Dear colleague,

The first of the two plans in this letter is **wrong**. It divides simulated devices among three nested meshes, but it draws independent arsenic positions for the coarse and the fine member of each pair. For the model transistor defined here it overstates the least cost by a factor of 170. I take it through to its answer so that you can see the symptom, and then I locate the faulty line and mend it.

## The transistor and its meshes

All device parameters are assumed, and every number below belongs to this model. Take an infinite wire along $x$, surrounded by a gate, with cross-section $A$ = 25 nm², relative permittivity $\varepsilon/\varepsilon_0$ = 12 and gate screening length $\lambda$ = 4 nm. The channel $|x|<a$, with $a$ = 8 nm, holds no donors. The two extensions $a<|x|<b$, with $b$ = 20 nm, hold singly ionised arsenic atoms placed as a Poisson process of density $n_D$ = 2 × 10¹⁹ cm⁻³. That makes $\nu=n_DA$ atoms per unit length of extension and 12 atoms per device on average. A "device" is one list $\omega$ of their positions $x_i$.

I leave out mobile charge and take the potential to be uniform across the wire. With $q$ the elementary charge, the potential $\psi$ added by the donors obeys, in this model,

$$-\psi''+\frac{\psi}{\lambda^2}=\frac{q}{\varepsilon A}\sum_i\delta(x-x_i),$$

and vanishes at infinity. The output is $P=\psi(0)$, so the donors lower the electron energy at mid-channel by $qP$.

The meshes $l=0,1,2$ have nodes at $x=jh_l$, with spacings $h_l=h_0/2^l$ and $h_0$ = 4 nm. The points $\pm a$ and $\pm b$ are nodes of all three. Each donor is shared between the two nodes of its cell with linear weights. If $m_j$ is the total weight on node $j$, the discrete equation is

$$-\frac{\psi_{j+1}-2\psi_j+\psi_{j-1}}{h_l^2}+\frac{\psi_j}{\lambda^2}=\frac{q\,m_j}{\varepsilon A h_l}.$$

For one donor on node 0, try $\psi_j\propto\exp(-\theta_l|j|)$. The equations at $j\neq0$ fix $\theta_l$ and the one at $j=0$ fixes the amplitude, which gives

$$G_{l,j}=\frac{q\,h_l\exp(-\theta_l|j|)}{2\varepsilon A\sinh\theta_l},\qquad \cosh\theta_l=1+\frac{h_l^2}{2\lambda^2}. \tag{1}$$

By translation and reflection symmetry, $G_{l,j}$ is also the potential at node 0 due to a donor on node $j$. Superposition then gives the output on mesh $l$ as

$$P_l(\omega)=\sum_i g_l(x_i),$$

where $g_l$ is the piecewise linear function through the values $G_{l,j}$.

For any bounded even function $f$, Campbell's theorem for a Poisson process gives

$$\mathbb E\sum_i f(x_i)=2\nu\int_a^b f\,dx,\qquad \operatorname{Var}\sum_i f(x_i)=2\nu\int_a^b f^2\,dx. \tag{2}$$

A cell of width $h$ on which $f$ runs linearly from $f_-$ to $f_+$ contributes $h(f_-^2+f_-f_++f_+^2)/3$ to the last integral. With $f=g_l$, the standard deviations $\sigma_l$ of $P_l$ come out as 24.3, 23.4 and 23.1 mV, from coarse to fine.

We want the mean $\mathbb E[P_2]$ with sampling variance $e^2$, for a standard error $e$ = 0.3 mV, at the least cost. I assume that a solve on mesh $l$ costs $c_l=\kappa^l$ units with $\kappa$ = 8, in proportion to the node count of a three-dimensional mesh of that spacing, and that drawing positions costs nothing. A sample on level 0 is one solve, and a sample on a higher level is a pair of solves, so

$$C_0=c_0,\qquad C_l=c_l+c_{l-1}\quad(l=1,2).$$

Counts are quoted rounded up, and costs before rounding unless I say otherwise.

## The wrong attempt

**Step 1.** Write the wanted mean as a coarse mean plus two corrections:

$$\mathbb E[P_2]=\mathbb E[P_0]+\mathbb E[P_1-P_0]+\mathbb E[P_2-P_1]. \tag{3}$$

**Step 2.** Sample the first term by $Y_0'=P_0(\omega)$. Reasoning that every solve needs fresh dopants if variances are to add, sample the corrections by

$$Y_l'=P_l(\omega)-P_{l-1}(\omega'),\qquad \omega'\ \text{independent of}\ \omega. \tag{4}$$

Primes mark the quantities of this attempt.

**Step 3.** The variances of these samples are

$$V_0'=\sigma_0^2,\qquad V_l'=\sigma_l^2+\sigma_{l-1}^2\quad(l=1,2), \tag{5}$$

which amount to 589, 1137 and 1084 mV².

**Step 4.** Average $N_l'$ samples on level $l$, and minimise the cost $\sum_lN_l'C_l$ subject to $\sum_lV_l'/N_l'=e^2$. A Lagrange multiplier $\Lambda$ gives $C_l=\Lambda V_l'/N_l'^2$, and the constraint fixes $\Lambda$. The counts and the cost are

$$N_l'=\frac{1}{e^2}\sqrt{\frac{V_l'}{C_l}}\sum_k\sqrt{V_k'C_k},\qquad W'=\frac{1}{e^2}\Big[\sum_k\sqrt{V_k'C_k}\Big]^2. \tag{6}$$

**Wrong answer.** The best use of the three meshes is 109164 coarse devices, 50545 pairs on level 1 and 17446 pairs on level 2, and the least cost is 1.82 × 10⁶ units.

## The symptom

Compare this with using the finest mesh alone. Plain sampling there needs $\sigma_2^2/e^2$ devices, which is 5954, and costs $W_{\rm plain}=c_2\sigma_2^2/e^2$, which is 3.81 × 10⁵ units. The supposed optimum is 4.78 times as expensive, and it asks for more solves on the finest mesh than the method it was meant to improve.

This failure does not depend on my parameters. Keep the single term $k=2$ of the positive sum in (6) and use (5):

$$N_2'>\frac{V_2'}{e^2}>\frac{\sigma_2^2}{e^2}.$$

With independent members, the hierarchy therefore loses to plain sampling for any output with positive finite variances and any positive solve costs.

You can recognise the cause in the level variances. The ratios $V_1'/\sigma_2^2$ and $V_2'/\sigma_2^2$ are 2.12 and 2.02: both corrections scatter more than the output they correct. To check a sampling procedure for this fault, give both members of a pair the same mesh. The mesh correction is then zero for every device, yet (4) returns differences of variance $2\sigma_l^2$.

Looking for a bias will not reveal the fault. Since $\omega$ and $\omega'$ have the same distribution, $\mathbb E[Y_l']=\mathbb E[P_l]-\mathbb E[P_{l-1}]$, and the expectations still add up to $\mathbb E[P_2]$.

## The faulty line

The fault is (4). Step 1 is an identity, and steps 3 and 4 follow correctly from step 2, so (6) is the best allocation for a badly chosen estimator. For any joint distribution of the two members,

$$\operatorname{Var}(P_l-P_{l-1})=\sigma_l^2+\sigma_{l-1}^2-2\rho_l\sigma_l\sigma_{l-1}, \tag{7}$$

where $\rho_l$ is their correlation coefficient. Line (4) sets $\rho_l=0$, so its difference contains the change of device as well as the change of mesh.

Adding variances requires no such choice. The quantities being averaged are whole differences, and it suffices that these be independent of one another, within a level and between levels. The two members inside one difference may be as strongly correlated as we can make them.

## The mended derivation

Draw the arsenic positions once for each pair, as continuous coordinates, and assign that same list to both meshes:

$$Y_0=P_0(\omega),\qquad Y_l=P_l(\omega)-P_{l-1}(\omega)\quad(l=1,2). \tag{8}$$

Take a fresh, independent list for every sample on every level. The estimator is

$$\hat P=\sum_{l=0}^{2}\frac{1}{N_l}\sum_{n=1}^{N_l}Y_l(\omega_{l,n}).$$

By (3) its expectation is $\mathbb E[P_2]$. With $V_l=\operatorname{Var}Y_l$, its variance and cost are

$$\operatorname{Var}\hat P=\sum_l\frac{V_l}{N_l},\qquad W=\sum_lN_lC_l.$$

Treat the counts as positive real numbers and require $\operatorname{Var}\hat P=e^2$. The Cauchy–Schwarz inequality, applied to the vectors with components $\sqrt{N_lC_l}$ and $\sqrt{V_l/N_l}$, gives

$$We^2=\Big(\sum_lN_lC_l\Big)\Big(\sum_l\frac{V_l}{N_l}\Big)\ge\Big[\sum_l\sqrt{V_lC_l}\Big]^2.$$

The right side does not contain the counts, so it bounds the cost of every allocation. Equality holds when the two vectors are proportional, that is, when $N_l=K\sqrt{V_l/C_l}$ with one constant $K$. The variance condition then reads $K^{-1}\sum_k\sqrt{V_kC_k}=e^2$, and hence

$$\boxed{N_l=\frac{1}{e^2}\sqrt{\frac{V_l}{C_l}}\sum_k\sqrt{V_kC_k},\qquad W_{\min}=\frac{1}{e^2}\Big[\sum_k\sqrt{V_kC_k}\Big]^2.} \tag{9}$$

The premises were independent samples, positive finite variances $V_l$, fixed positive costs $C_l$ and counts chosen before sampling. Neither the number of levels nor the linearity of my device model entered. Rounding each count up keeps the variance at or below $e^2$ and adds less than $\sum_lC_l$ to the cost.

Formula (9) has the same form as (6); the repair lies in the variances. With shared positions, $Y_l=\sum_i[g_l(x_i)-g_{l-1}(x_i)]$ is a single sum over donors, so (2) gives

$$V_0=\sigma_0^2,\qquad V_l=2\nu\int_a^b(g_l-g_{l-1})^2\,dx\quad(l=1,2). \tag{10}$$

Because the meshes are nested, $g_l-g_{l-1}$ is linear on each fine cell, and the cell formula below (2) evaluates the integral. The two responses are now subtracted before they are squared, and identical meshes give zero.

If we went on refining, (1) would give $\theta_l/h_l\to1/\lambda$ and $h_l/\sinh\theta_l\to\lambda$. The functions $g_l$ thus converge uniformly on the extensions to $(q\lambda/2\varepsilon A)\exp(-|x|/\lambda)$. Consequently $V_l$ tends to zero, whereas $V_l'$ tends to twice the variance of $P$.

## The size of the error

Equations (5) and (6) give the wrong columns of this table, and (9) and (10) the mended ones.

| Level $l$ | $h_l$ (nm) | $C_l$ | Wrong $V_l'$ (mV²) | Mended $V_l$ (mV²) | Wrong $N_l'$ | Mended $N_l$ |
|---|---|---|---|---|---|---|
| 0 | 4 | 1 | 589 | 589 | 109164 | 8381 |
| 1 | 2 | 9 | 1137 | 1.67 | 50545 | 149 |
| 2 | 1 | 72 | 1084 | 0.118 | 17446 | 14 |

By (7), the shared positions produce correlations $\rho_1$ = 0.99920 and $\rho_2$ = 0.99995. From level 1 to level 2 the mended variance falls by a factor of 14.2, against 1.05 in the wrong attempt.

The mended least cost is 1.07 × 10⁴ units, or 10730 units with the rounded counts. Plain sampling on the finest mesh costs 35.5 times $W_{\min}$, and the wrong plan costs **170 times** $W_{\min}$. Both ratios are independent of $e$, since all three costs scale as $e^{-2}$.

The wrong plan stays above plain sampling across the whole plot, which shows the three costs against the cost factor $\kappa$, with the level variances of the table and $e$ = 0.3 mV held fixed. The mended cost rises only slowly with $\kappa$, because that plan needs so few fine solves. The dearer the fine meshes become, the more the slip therefore costs; the vertical line marks my assumed $\kappa$ = 8.

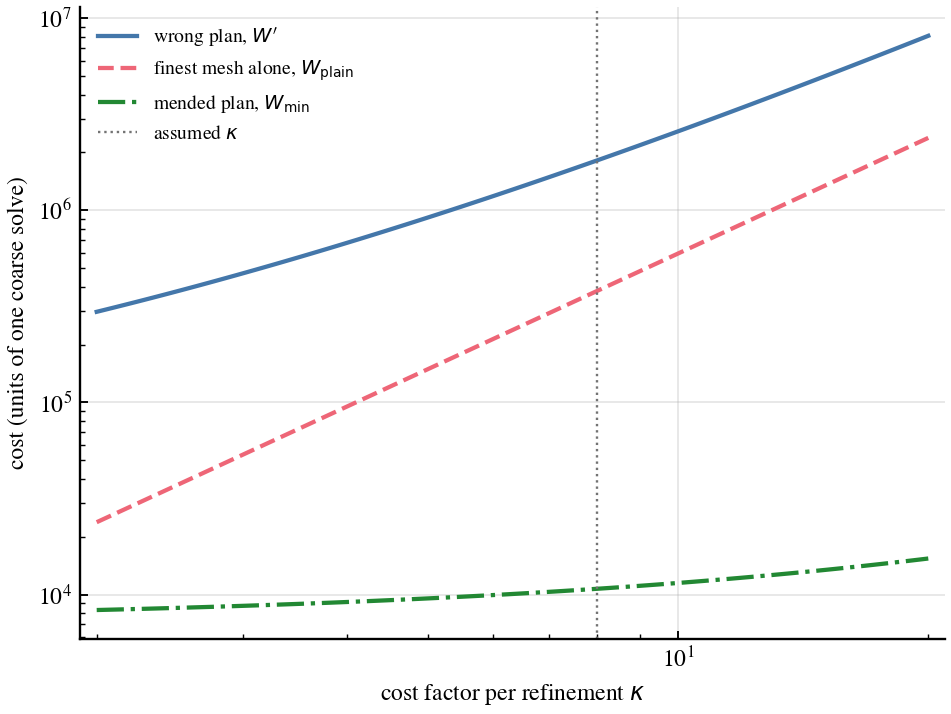

The slip also moves the effort to the wrong mesh. By (9), each level takes a share of the cost proportional to $\sqrt{V_lC_l}$. The mended plan spends 78 % on single coarse devices, while the wrong plan spends 69 % on the finest pairs.

If you keep the mended counts but draw the members independently when you run them, you pay in accuracy. The standard error becomes $\big(\sum_lV_l'/N_l\big)^{1/2}$, which with the rounded counts is 9.22 mV, or 30.7 times the target.

Both plans estimate $\mathbb E[P_2]$, so they share a mesh error that $e$ does not include. With $f=g_l$, the mean in (2) is a geometric sum over cells. Using $\sinh\theta_l\tanh(\theta_l/2)=h_l^2/2\lambda^2$, it becomes

$$\mathbb E[P_l]=\frac{qn_D\lambda^2}{\varepsilon}\left[\exp\Big(-\frac{\theta_la}{h_l}\Big)-\exp\Big(-\frac{\theta_lb}{h_l}\Big)\right].$$

This is 62.35 mV on the finest mesh and 62.05 mV in the limit $\theta_l/h_l\to1/\lambda$. With 8381 coarse devices, 149 pairs on level 1 and 14 pairs on level 2, each pair sharing its arsenic atoms, you therefore obtain the mean mid-channel potential with a mesh bias of 0.30 mV and a standard error of at most 0.3 mV.